# Reading a rate and its logarithmic slope together

A trap in an oxide film captures an electron from a nearby metal and later gives it back. If a small voltage change raises the trap level, capture becomes harder and emission easier. The *capture share* is the fraction of the shift that acts as a change of the capture barrier, as judged from the rate.

Many people expect this share to stay close to one half near degeneracy when the lattice responds strongly to the captured charge. The classical picture of two equal parabolas supports them: it gives $\tfrac12 + D/2R$. Here $D$ is the energy of the relaxed filled trap minus that of the relaxed empty trap with its electron at the metal's Fermi level, and $R$ is the lattice relaxation energy. With $R = 1.19$ eV, an offset of 0.023 eV should move the share only to 0.51. Find that offset on the black curve in panel (b).

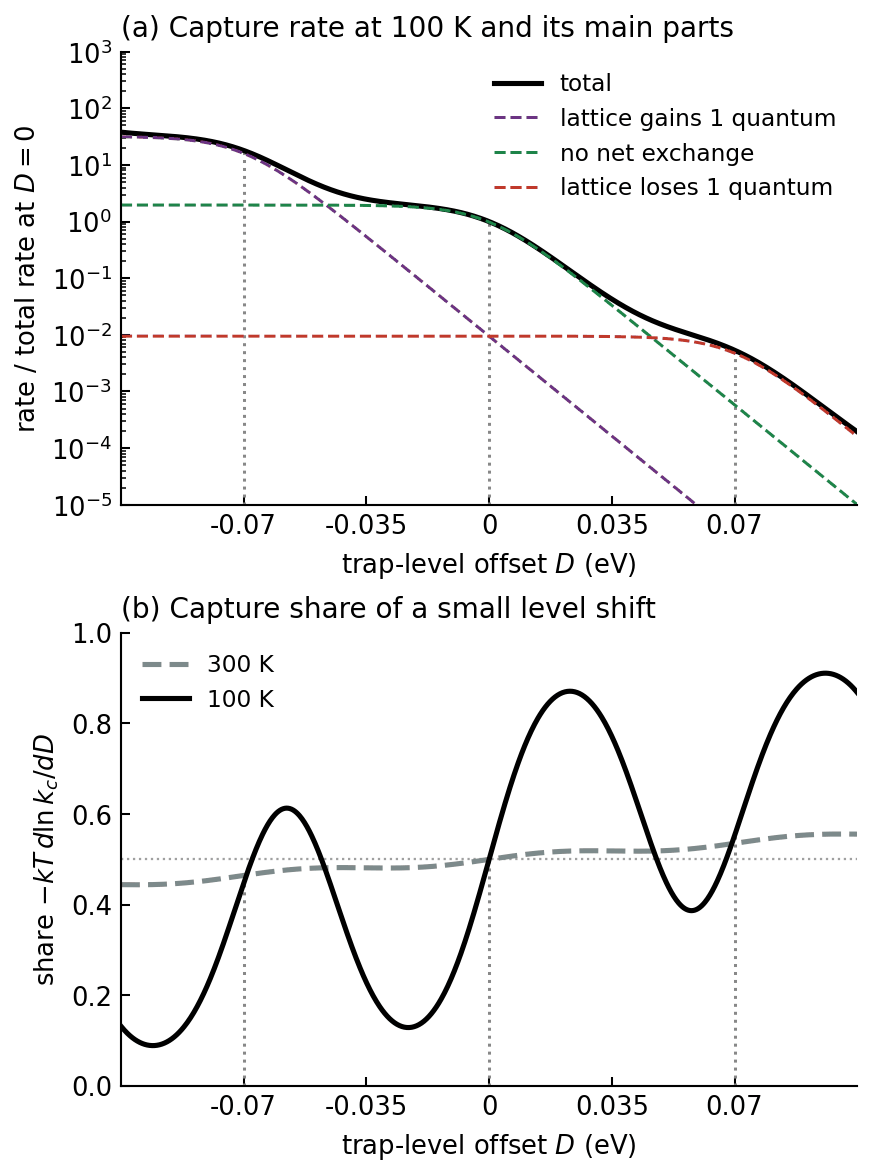

The curves come from a golden-rule sum over lattice vibrations, with rough parameters for an oxygen vacancy in HfO₂. All vibrations have the same energy, 0.07 eV. The steps below show how the black curve can stray so far from one half.

## Step 1: Calibrate the slope

Panel (b) is the downward slope of $\ln k_c$, where $k_c$ is the capture rate, multiplied by the thermal energy $kT$. Panel (a) has a decade scale, so first find out which steepness there means a share of 1.

At 100 K, $kT = 0.00862$ eV, and one decade is a factor of $e^{2.303}$. A share of 1 therefore means a fall of one decade per $2.303 \times 0.00862 = 0.020$ eV. The straight part of the purple line has this slope: from $D=0$ it falls three decades in just under 0.06 eV. A horizontal line means a share of 0.

Now follow the black total in panel (a). It alternates between shoulders and steep descents. Each shoulder lies above a valley in panel (b), and each descent above a peak.

## Step 2: Read each dashed curve as a Fermi edge

Each dashed curve collects the captures with one net energy exchange between electron and lattice. If the lattice gains one quantum, the electron must bring $D + 0.07$ eV, measured from the Fermi level. For $D$ well below $-0.07$ eV, the metal states at that energy are full, and raising the level costs nothing: the purple curve is flat. Well above $-0.07$ eV, only thermally excited electrons qualify, and the curve falls at the full slope.

The green and red curves repeat this shape, with their bends at the other two dotted lines. No single channel has a wide region of equal division. Each goes from a share of 0 to a share of 1 within a few $kT$.

## Step 3: Average the channels

The slope of a logarithm of a sum is a weighted average. The total share is the average of the channel shares, each weighted by that channel's part of the total rate.

Try it at $D = 0.035$ eV. In panel (a), green is at about 0.03 and red at about 0.01. Green is on its steep tail, with a share near 1; red is still flat, with a share near 0. The estimate is

$$
\frac{0.03\times 1 + 0.01\times 0}{0.03+0.01} = 0.75 .
$$

Compare this with the black curve in panel (b) at the same offset.

The method also separates two kinds of "one half". At $D=0$, one channel dominates and is halfway through its own bend. Where green and red cross, the total share is again close to one half, but now because a steep channel and a flat one contribute equally.

## Step 4: Ask what smooths the curve

The occupation of the metal states falls from 90% to 10% over about $4.4\,kT$. That is 0.11 eV at 300 K but only 0.04 eV at 100 K. The channels are spaced by 0.07 eV, so the warm edge blurs them together and the cold edge resolves them. This is why the grey curve in panel (b) nearly follows the classical expectation.

Strong coupling alone is therefore not enough. The steps between channels must also be blurred, either by temperature or by the lattice itself. A real film has a range of vibration energies, and spreading the same $R$ over many modes between 0.02 and 0.08 eV removes most of the imbalance at 100 K.

## Step 5: Recover the half from a finite step

The half at $D=0$ is exact in this model because the filled and empty states are mirror images. The same symmetry fixes the average share over any interval centred on zero, even where the local share swings widely.

Test it on the black total in panel (a). It is about 2.5 at $D=-0.035$ eV and about 0.04 at $+0.035$ eV, a ratio of about 62. The average share is

$$
\frac{kT\ln 62}{0.07\ \text{eV}} = \frac{0.00862\times 4.13}{0.07} \approx 0.51,
$$

which is one half within reading error. In the cold trap, equal division belongs to the centred step, not to every small shift inside it.